## Effusivity rule for heat partition at the pad-wafer interface

A polishing pad slides on a wafer or plate, and friction releases heat in the plane where they touch. The problems below find how this heat divides between the two bodies, under the following premises.

- Both bodies fill half-spaces. Problem 5 replaces this premise by finite thickness.
- Both start at the same uniform temperature $T_0$, and their properties are constant.
- The friction power per area $q(t)$ is uniform over the plane and continuous in time for $t\ge 0$.
- Contact is perfect: the two surfaces have the same temperature at every instant.
- The contact plane stores no heat, and no slurry flow carries heat away.

The subscript p marks the pad and w the wafer or plate. In each body $z\ge 0$ is the distance from the contact plane, $\theta=T-T_0$ is the temperature rise, and a flux is positive when it enters the body. With conductivity $k$, density $\rho$ and specific heat $c$, the diffusivity is $\alpha=k/(\rho c)$ and the effusivity is $e=\sqrt{k\rho c}$.

### Problem 1. The conditions at the contact plane

The pad slides at speed $v$ under pressure $p$ with friction coefficient $\mu$, and all friction work becomes heat in the contact plane. Write the equation for $\theta$ in each body and the conditions that join the two bodies.

**Solution.** The friction force per area is $\mu p$, so the power per area is

$$q=\mu p v .$$

The source, the initial state and the geometry are uniform along the plane, so $\theta$ depends on $z$ and $t$ alone. Sliding along $x$ adds the term $v\,\partial\theta/\partial x$ to the heat equation of a moving body. This term is zero, and each body obeys

$$\frac{\partial\theta}{\partial t}=\alpha\frac{\partial^2\theta}{\partial z^2},\qquad \theta(z,0)=0,\qquad \theta\to 0\ \text{ for } z\to\infty .$$

A thin layer around the contact plane stores no heat. What is released there leaves into the two bodies:

$$q_p(t)+q_w(t)=q(t),\qquad q_i=-k_i\left.\frac{\partial\theta_i}{\partial z}\right|_{z=0}.$$

Perfect contact gives the second condition, $\theta_p(0,t)=\theta_w(0,t)$. To use it, we need the surface temperature that a given flux produces.

### Problem 2. One body under a constant flux

A constant flux $q_0$ enters a half-space from $t=0$ on. Find $\theta(z,t)$ and the surface rise.

**Solution.** The local flux $j=-k\,\partial\theta/\partial z$ obeys the same diffusion equation as $\theta$, as differentiation with respect to $z$ shows. Its conditions are $j(0,t)=q_0$ and $j(z,0)=0$. Set $j=q_0 f(\eta)$ with $\eta=z/(2\sqrt{\alpha t})$. The diffusion equation becomes

$$f''+2\eta f'=0,\qquad f(0)=1,\qquad f(\infty)=0 .$$

Hence $f'$ is proportional to $e^{-\eta^2}$, and $f=\operatorname{erfc}\eta$. Since $\theta$ vanishes at great depth,

$$\theta(z,t)=\frac1k\int_z^\infty j\,dz'=\frac{2q_0\sqrt{\alpha t}}{k}\,\operatorname{ierfc}\eta ,$$

$$\operatorname{ierfc}\eta=\int_\eta^\infty\operatorname{erfc}x\,dx=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta .$$

The material enters the prefactor through $\sqrt\alpha/k=1/\sqrt{k\rho c}=1/e$. With $\operatorname{ierfc}0=1/\sqrt\pi$ the surface rise is

$$\theta(0,t)=\frac{2q_0\sqrt t}{e\sqrt\pi}.$$

The surface temperature thus depends on $k$, $\rho$ and $c$ through the effusivity alone.

### Problem 3. One body under a varying flux

The flux into the half-space is now a continuous function $q_i(t)$. Find the surface rise, and evaluate it for a ramp $q_i(s)=q_0 s/t$ that reaches $q_0$ at the time $t$ of observation.

**Solution.** The heat equation is linear, so the responses to short pulses add. A pulse of height $q_i(s)$ between $s$ and $s+ds$ is a step switched on at $s$ minus an equal step switched on at $s+ds$. By Problem 2 its effect at a later time $t$ is

$$\frac{2q_i(s)}{e_i\sqrt\pi}\left[\sqrt{t-s}-\sqrt{t-s-ds}\right]\to\frac{q_i(s)\,ds}{e_i\sqrt\pi\,\sqrt{t-s}} .$$

Summing over the pulses gives

$$\theta_i(0,t)=\frac{1}{e_i\sqrt\pi}\int_0^t\frac{q_i(s)}{\sqrt{t-s}}\,ds .$$

For constant flux the integral is $2q_0\sqrt t$, which returns the result of Problem 2. For the ramp,

$$\int_0^t\frac{q_0 s}{t\sqrt{t-s}}\,ds=\frac43\,q_0\sqrt t .$$

The ramp therefore produces $2/3$ of the surface rise that the constant flux $q_0$ produces at the same instant.

### Problem 4. The partition

Join the two bodies. Show that the shares of the heat are constant in time for every continuous $q(t)$, and that no other continuous pair of fluxes satisfies the conditions.

**Solution.** Equal surface temperatures require, for all $t>0$,

$$\int_0^t\frac{g(s)}{\sqrt{t-s}}\,ds=0,\qquad g=\frac{q_p}{e_p}-\frac{q_w}{e_w}.$$

To find $g$, multiply by $1/\sqrt{u-t}$, integrate over $t$ from $0$ to $u$, and exchange the order of integration:

$$\int_0^u g(s)\left[\int_s^u\frac{dt}{\sqrt{(u-t)(t-s)}}\right]ds=0 .$$

The substitution $t=s+(u-s)\sin^2\varphi$ turns the inner integral into $\int_0^{\pi/2}2\,d\varphi=\pi$. Hence $\int_0^u g\,ds=0$ for every $u>0$. Differentiation with respect to $u$ gives $g=0$, so

$$\frac{q_p(t)}{e_p}=\frac{q_w(t)}{e_w}.$$

Together with $q_p+q_w=q$ this yields the effusivity rule:

$$\boxed{\;\frac{q_p}{q}=\frac{e_p}{e_p+e_w},\qquad \frac{q_w}{q}=\frac{e_w}{e_p+e_w}\;}$$

The fractions apply whenever $q\neq0$. Inserting either flux into the result of Problem 3 gives the common surface rise,

$$\theta_s(t)=\frac{1}{(e_p+e_w)\sqrt\pi}\int_0^t\frac{q(s)}{\sqrt{t-s}}\,ds ,$$

and for constant $q$

$$\theta_s(t)=\frac{2q\sqrt t}{(e_p+e_w)\sqrt\pi}.$$

### Problem 5. A test for thermal thickness

A body of thickness $L$ has an insulated back face and receives a constant flux $q_0$ at its front. By what relative amount $\delta$ does its surface rise exceed that of a half-space? What does this imply for the partition?

**Solution.** Let $F(z)$ be the half-space solution of Problem 2 at time $t$. Mirror images of it build the solution for the finite body:

$$\theta=F(z)+\sum_{n=1}^{\infty}\left[F(2nL-z)+F(2nL+z)\right].$$

Each term obeys the heat equation and starts from zero inside the body. At $z=0$ the slopes of the two terms in each bracket cancel, which leaves the flux $q_0$ of the first term. At $z=L$ the slope of $F(2nL-z)$ cancels that of $F(2(n-1)L+z)$, so the back face is insulated. The front face has the rise $F(0)+2\sum_n F(2nL)$, and division by $F(0)$ gives

$$\delta=2\sqrt\pi\sum_{n=1}^{\infty}\operatorname{ierfc}\!\left(\frac{nL}{\sqrt{\alpha t}}\right).$$

Now give two finite bodies the constant shares of Problem 4. Their surface rises are $\theta_s(1+\delta_p)$ and $\theta_s(1+\delta_w)$. The condition of equal temperature is then missed by the relative amount $|\delta_p-\delta_w|$. This difference measures how closely the constant shares satisfy the contact condition. It tends to zero when both ratios $L/\sqrt{\alpha t}$ grow without bound.

### Problem 6. A polyurethane pad on a thick fused silica plate

Represent the two bodies by a model with these assumed properties:

| Assumed property | Model pad | Model plate |
|---|---|---|
| $k$ in W/(m K) | 0.2 | 1.5 |
| $\rho$ in kg/m³ | 800 | 2000 |
| $c$ in J/(kg K) | 1500 | 800 |

The friction coefficient is assumed to be 0.4. The pressure is 20 kPa, the sliding speed 1 m/s and the polishing time 2 s. The pad is 2 mm thick and the plate 10 mm, both with insulated back faces.

(a) Find the share of the pad and the temperature rise at the contact plane.

(b) Test the thickness of both bodies.

(c) Show that a split in proportion to the conductivities contradicts perfect contact.

**Solution.** (a) The friction power is $q=\mu pv=$ 8 kW/m². The effusivities are $e_p=$ 490 and $e_w=$ 1550, both in W s$^{1/2}$/(m² K). The effusivity rule gives

$q_p/q=$ 0.240 and $q_w/q=$ 0.760.

The pad receives 1.92 kW/m² and the plate 6.08 kW/m². After 2 s of constant friction the contact plane is warmer by $\theta_s=$ 6.26 K. If the pressure instead rises linearly from zero to its full value during this time, the shares are the same, and Problem 3 gives a final rise of 4.17 K.

(b) The ratio $L/\sqrt{\alpha t}$ is 3.46 for the pad and 7.30 for the plate. The sum of Problem 5 gives $\delta_p=$ 4.6 × 10⁻⁷ for the pad, and $\delta_w$ is smaller. The constant shares thus satisfy the contact condition to within a relative mismatch no larger than $\delta_p$ at this time.

(c) A split in proportion to $k$ would give the pad the fraction $k_p/(k_p+k_w)=$ 0.118. By Problem 2 the pad surface would then warm by 3.07 K and the plate surface by 7.27 K. Two surfaces in perfect contact cannot differ in temperature, so this split is excluded. The effusivity rule gives both surfaces the rise found in (a).

Which share of the heat must the pad receive for the two surfaces to be equally warm? The plot shows the rise of each surface by Problem 2 against an assumed constant share $q_p/q$, for the model pad and plate after 2 s at a fixed friction power of 8 kW/m². The lines cross only at the share given by the effusivity rule, while at the split by conductivity the plate surface is warmer than the pad surface.

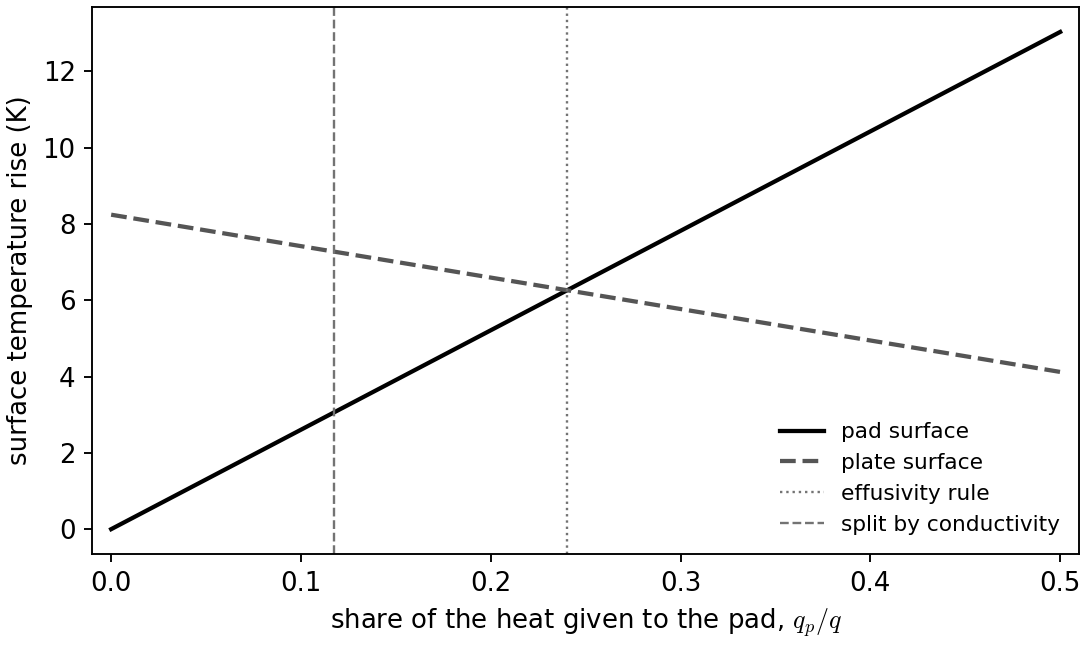

These numbers belong to the model with its assumed properties. For another pair of bodies under the same premises, the share follows from their two effusivities.